ZERO-ORDER OPTICAL DEFORMATION SCATTERING IN AN L VALLEY

Conventions and premises
– Zinc blende crystal of volume V with N_c primitive cells of volume Ω = V/N_c. The two atoms of a cell have masses m₁, m₂ and displacements u₁, u₂.
– Relative sublattice displacement: w = u₁ − u₂.
– Total mass M = m₁ + m₂, reduced mass μ = m₁m₂/M. Mass density ρ = M/Ω, reduced density ρ_r = μ/Ω = ρμ/M.
– All three optical branches share one frequency ω₀, independent of the wavevector q. Phonons are in equilibrium at temperature T, with mean number N = 1/[exp(ħω₀/k_BT) − 1].
– Electron energy E and wavevector k are measured from the valley minimum. g(E) is the number of states per energy and volume, for one spin and one valley.
– Coupling is weak enough for Fermi's golden rule, and final states are empty. Scattering stays within one valley and conserves spin.
– The deformation coupling is the one mechanism counted. The polar field of the longitudinal mode is left out.

PROBLEM 1. Form of the coupling

A uniform relative displacement w shifts the energy of an orbitally nondegenerate band edge by δE = a·w to first order. Find the vector a allowed by symmetry for the L valley along [111], and for a band edge at Γ.

Solution

Take the threefold rotation R about [111], which permutes the three cubic axes cyclically. It maps each sublattice onto itself and leaves this L point in place. A rotated displacement must therefore give the same shift, so Ra = a. Averaging over the three powers of R gives

a = Pa, P = (1 + R + R²)/3.

Every element of the matrix P equals 1/3. Hence P = n nᵀ with n = (1, 1, 1)/√3, and a is parallel to n:

δE = D_o n·w.

The mirror planes that contain n leave n unchanged, so they do not force D_o to vanish. D_o is an energy per length. Its sign drops out of the rates below.

At Γ the twofold rotations about the cubic axes x, y and z are symmetries of the state as well. The average of the identity and these three rotations is the zero matrix. Hence a = 0 at Γ. The twofold rotations carry the [111] valley into other L valleys, so they put no such condition on its D_o.

The coupling is called zero-order because δE contains w itself, with no gradient of w and hence no factor of q.

PROBLEM 2. Inertia of the relative motion

In a long-wavelength optical vibration the centre of mass of each cell stays at rest. Express the kinetic energy of a cell through w.

Solution

From m₁u₁ + m₂u₂ = 0 and u₁ − u₂ = w,

u₁ = (m₂/M) w, u₂ = −(m₁/M) w.

The kinetic energy is

K = ½ m₁ (m₂/M)² ẇ² + ½ m₂ (m₁/M)² ẇ²
  = ½ [m₁m₂(m₂ + m₁)/M²] ẇ²
  = ½ μ ẇ².

Per volume this is ½ ρ_r ẇ². The density that belongs to the relative displacement is therefore ρ_r, not ρ. For equal masses ρ_r = ρ/4.

PROBLEM 3. Quantised displacement

Write w as a sum over phonon operators, and check its amplitude against the ground state of one cell.

Solution

Expand in running waves with real orthonormal polarisation vectors e_λ(q), λ = 1, 2, 3, chosen so that e_λ(−q) = e_λ(q):

w(r) = N_c^(−1/2) Σ_qλ e_λ(q) Q_qλ exp(iq·r).

By Problem 2, each Q is the coordinate of an oscillator with mass μ and frequency ω₀. Thus

Q_qλ = ℓ (a_qλ + a†_−qλ), ℓ² = ħ/(2μω₀).

Since N_c μ = ρ_r V, this becomes

w(r) = Σ_qλ e_λ(q) √[ħ/(2ρ_r V ω₀)] (a_qλ + a†_−qλ) exp(iq·r).

Check. In the phonon vacuum the mean square of n·w at one cell is

⟨(n·w)²⟩ = (1/N_c) Σ_qλ ℓ² (n·e_λ)² = ℓ².

The last step uses Σ_λ (n·e_λ)² = 1, which holds for any orthonormal triad, and the N_c values of q. Because the branches are flat and share one frequency, each cell also oscillates independently, with mass μ. Its ground-state density along n is proportional to exp(−μω₀x²/ħ), and the variance of this Gaussian is ħ/(2μω₀) = ℓ². The two results agree.

PROBLEM 4. The vertex

An electron in the valley sees the slowly varying potential H′ = D_o n·w(r). Its states are plane-wave envelopes V^(−1/2) exp(ik·r). Find the squared matrix elements for absorption and emission, summed over branches. Then restate the result for a coupling constant that is paired with the full density ρ.

Solution

The envelope integral of exp(iq·r) between k and k′ is 1 for k′ = k + q and 0 otherwise. For a given final state k′, one q contributes. The operator a_qλ absorbs a phonon of wavevector q, and a†_−qλ emits one of wavevector −q.

The ladder operators give

|⟨N−1|a|N⟩|² = N, |⟨N+1|a†|N⟩|² = N + 1.

After thermal averaging, N stands for the mean phonon number. For one branch the squared vertex is [ħD_o²/(2ρ_r V ω₀)] (n·e_λ)². The sum over the three branches removes the dependence on the direction of q:

|g_v|² = ħD_o²/(2ρ_r V ω₀).

Absorption carries |g_v|² N, and emission carries |g_v|² (N + 1).

Change of convention. Define a mass-scaled displacement s = w √(μ/M). Its kinetic energy per volume is ½ ρ ṡ², so s goes with the full density. The same shift now reads δE = D_ρ n·s, with

D_ρ = D_o √(M/μ) = D_o (m₁ + m₂)/√(m₁m₂).

It follows that D_o²/ρ_r = D_ρ²/ρ, and the vertex can be written with either pair. Mixing the pairs, D_o with ρ, would multiply the squared vertex by μ/M.

PROBLEM 5. Final states in an ellipsoidal valley

The valley has E = (ħ²/2)(k_l²/m_l + k_t²/m_t), where k_l lies along n and k_t is the length of the two-dimensional part across n. Find g(E).

Solution

The surface of energy E is an ellipsoid with semi-axes √(2m_l E)/ħ, once, and √(2m_t E)/ħ, twice. Its volume is 4π/3 times the product of the three semi-axes. With one state per 8π³/V in k space and per spin, the number of states per volume below E is

n(E) = (2m_d E)^(3/2)/(6π²ħ³), m_d = (m_l m_t²)^(1/3).

Differentiation gives

g(E) = (2m_d)^(3/2) √E/(4π²ħ³) for E > 0, and g(E) = 0 for E < 0.

The half-ellipsoids at L and −L are joined by a reciprocal lattice vector. Together they form the one whole valley counted here.

PROBLEM 6. The scattering rate

Combine the vertex with the density of states. Bring the rate into a form that shows its dependence on x = E/ħω₀.

Solution

The golden rule reads

1/τ = (2π/ħ) |g_v|² Σ_k′ [N δ(E′ − E − ħω₀) + (N + 1) δ(E′ − E + ħω₀)].

The vertex does not depend on k′, so it stands before the sum. The sum over k′ of δ(E′ − E_f) is V g(E_f). The volume cancels:

1/τ(E) = [πD_o²/(ρ_r ω₀)] [N g(E + ħω₀) + (N + 1) g(E − ħω₀)].

No factor 2 for spin enters, because spin is conserved. Inserting g(E) gives

1/τ = A [N √(x + 1) + (N + 1) √(x − 1) θ(x − 1)],

A = D_o² m_d^(3/2)/[√2 π ρ_r ħ² √(ħω₀)],

where θ is the unit step. A is the prefactor of the rate multiplied by g(ħω₀).

Consequences:
– At the valley bottom the rate is AN, all of it absorption.
– Emission opens at E = ħω₀. It starts from zero, with a slope that diverges there.
– For x → ∞ the rate approaches A(2N + 1)√x.
– Emission equals absorption where (N + 1)²(x − 1) = N²(x + 1). With N + 1 = N exp(z) and z = ħω₀/k_BT, the solution is x = coth z. Above E_c = ħω₀ coth z, emission is the larger part.

PROBLEM 7. Momentum relaxation

The collisions change the energy by ħω₀. Show that τ(E) of Problem 6 is nevertheless the momentum relaxation time.

Solution

For empty final states the collision term of the Boltzmann equation is

C(k) = Σ_k′ [W(k′→k) f(k′) − W(k→k′) f(k)].

Split f into a part even in k and a part f_a odd in k. The band velocity is odd in k, so the odd part carries the current.

By Problem 4, W depends on k and k′ through the energies E and E′. Since E′ is even in k′, the terms k′ and −k′ of Σ_k′ W(k′→k) f_a(k′) cancel in pairs. What is left for the odd part is the loss term:

C_a(k) = −f_a(k)/τ(E), 1/τ(E) = Σ_k′ W(k→k′).

The odd part at each energy thus decays with the full scattering rate. The argument uses no energy conservation between k and k′, so it covers inelastic collisions. It also holds for an ellipsoidal valley.

The same result can be read from a single collision. The final states k′ and −k′ are equally likely, so the mean momentum after the collision, measured from the valley minimum, is zero. For a spherical valley, the fraction of momentum lost along the initial direction is the average of 1 − (k′/k) cos ϑ over all directions, ϑ being the angle between k and k′. The cosine averages to zero for any ratio k′/k, and the fraction is 1.

PROBLEM 8. Mean rate of a thermal population

Electrons in the valley have a Maxwell–Boltzmann distribution at the phonon temperature T. Find the mean of 1/τ.

Solution

The weight of energy x is √x exp(−zx). Let

J = ∫₀^∞ √[x(x + 1)] exp(−zx) dx.

Absorption contributes NJ. In the emission integral, which starts at x = 1, replace x by x + 1. This brings out a factor exp(−z), and emission contributes (N + 1) exp(−z) J = NJ. Absorption and emission events are therefore equally frequent, as detailed balance demands.

For J put x = (cosh t − 1)/2. Then √[x(x + 1)] = ½ sinh t and dx = ½ sinh t dt, so that

J = ¼ exp(z/2) ∫₀^∞ sinh²t exp[−(z/2) cosh t] dt = exp(z/2) K₁(z/2)/(2z),

where K₁ is the modified Bessel function of the second kind. The normalisation is ∫₀^∞ √x exp(−zx) dx = √π/(2z^(3/2)). With N exp(z/2) = 1/[2 sinh(z/2)],

⟨1/τ⟩ = A √(z/π) K₁(z/2)/sinh(z/2).

This is the mean collision rate. Its inverse is in general not the mean of τ.

PROBLEM 9. L-valley electrons in GaAs

Evaluate the rate at T = 300 K for electrons at 20, 100 and 200 meV above the L minimum, and for a thermal population of the valley.

Data
– Compiled optical wavenumbers of GaAs: LO 293 cm⁻¹ and TO 271 cm⁻¹ (Peng Han 2011, temperature not stated).
– Atomic masses: Ga 69.723 amu, As 74.922 amu.
– Assumed model parameters: density ρ = 5300 kg/m³, masses m_l = 2 m_e and m_t = 0.08 m_e with m_e the free-electron mass, and coupling D_o = 1.5 eV/Å for the relative displacement w.

The rates below belong to this model valley.

Solution

Step 1: one phonon energy. The longitudinal mode has e parallel to q, and the two transverse modes have e across q. Averaged over all directions of q, the longitudinal share (n·e)² is 1/3, and the transverse modes together have 2/3. The model's single frequency is set to the mean with these weights:

wavenumber = (LO + 2 TO)/3 = 278.3 cm⁻¹,
ħω₀ = 34.5 meV.

At 300 K this gives z = 1.33 and N = 0.357.

Step 2: inertia. The reduced mass is μ = 36.1 amu, and the reduced density is ρ_r = 1323 kg/m³. The zero-point amplitude of Problem 3 is ℓ = 0.0410 Å.

In the convention with the full density, the assumed coupling reads D_ρ = 3.00 eV/Å. Inserting D_o together with ρ would multiply the rate by 0.250.

Step 3: final states. The density-of-states mass is m_d = 0.234 m_e, and g(ħω₀) = 7.16 × 10¹⁹ eV⁻¹ cm⁻³.

Step 4: rate scale. Problem 6 gives A = 1.17 × 10¹¹ s⁻¹.

Step 5: rates at the three energies.

E = 20 meV. This lies below ħω₀, so emission is closed.
  absorption: 5.25 × 10¹⁰ s⁻¹
  emission: 0
  τ = 19.1 ps

E = 100 meV.
  absorption: 8.24 × 10¹⁰ s⁻¹
  emission: 2.18 × 10¹¹ s⁻¹
  τ = 3.32 ps

E = 200 meV.
  absorption: 1.09 × 10¹¹ s⁻¹
  emission: 3.47 × 10¹¹ s⁻¹
  τ = 2.19 ps

Emission overtakes absorption at E_c = 39.6 meV. The two higher energies lie above E_c, and there emission is the larger part. By Problem 7, each τ is also the momentum relaxation time at its energy.

Step 5 is extended in the plot to all energies from the valley bottom to 200 meV, with T = 300 K, D_o = 1.5 eV/Å and the other model parameters held fixed. Absorption rises slowly from its value at the valley bottom, while emission sets in steeply at ħω₀ = 34.5 meV and puts a kink in the total rate. The emission curve crosses the absorption curve at E_c, soon after its onset, and stays above it from there on.

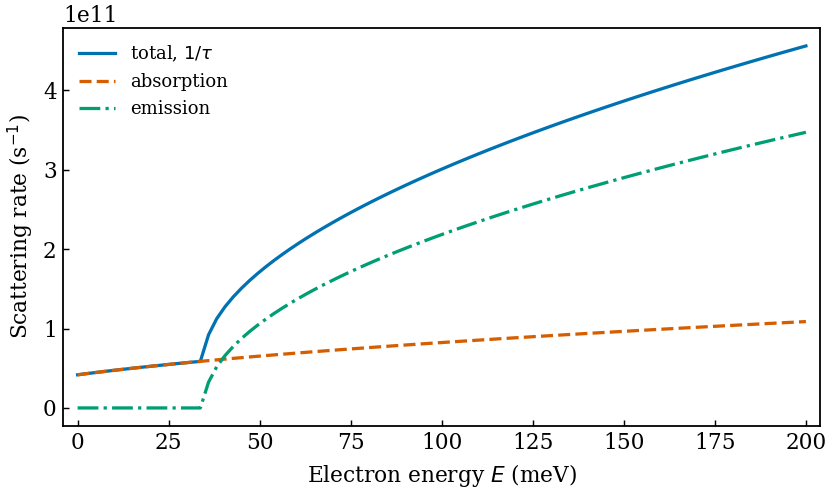

Step 6: thermal population. Problem 8 gives ⟨1/τ⟩ = 1.19 × 10¹¹ s⁻¹, half from absorption and half from emission. The inverse of this mean rate is 8.39 ps.

All these rates scale as D_o²/ρ_r. Doubling the assumed coupling makes every rate four times larger and every τ four times shorter. N, E_c and the ratio of emission to absorption do not change.

Result

|g_v|² = ħD_o²/(2ρ_r V ω₀)

1/τ(E) = [πD_o²/(ρ_r ω₀)] [N g(E + ħω₀) + (N + 1) g(E − ħω₀)]

Here D_o multiplies the relative displacement along the valley axis, ρ_r is the reduced density, and g counts one spin in one valley. Under the stated premises, τ(E) is both the scattering time and the momentum relaxation time.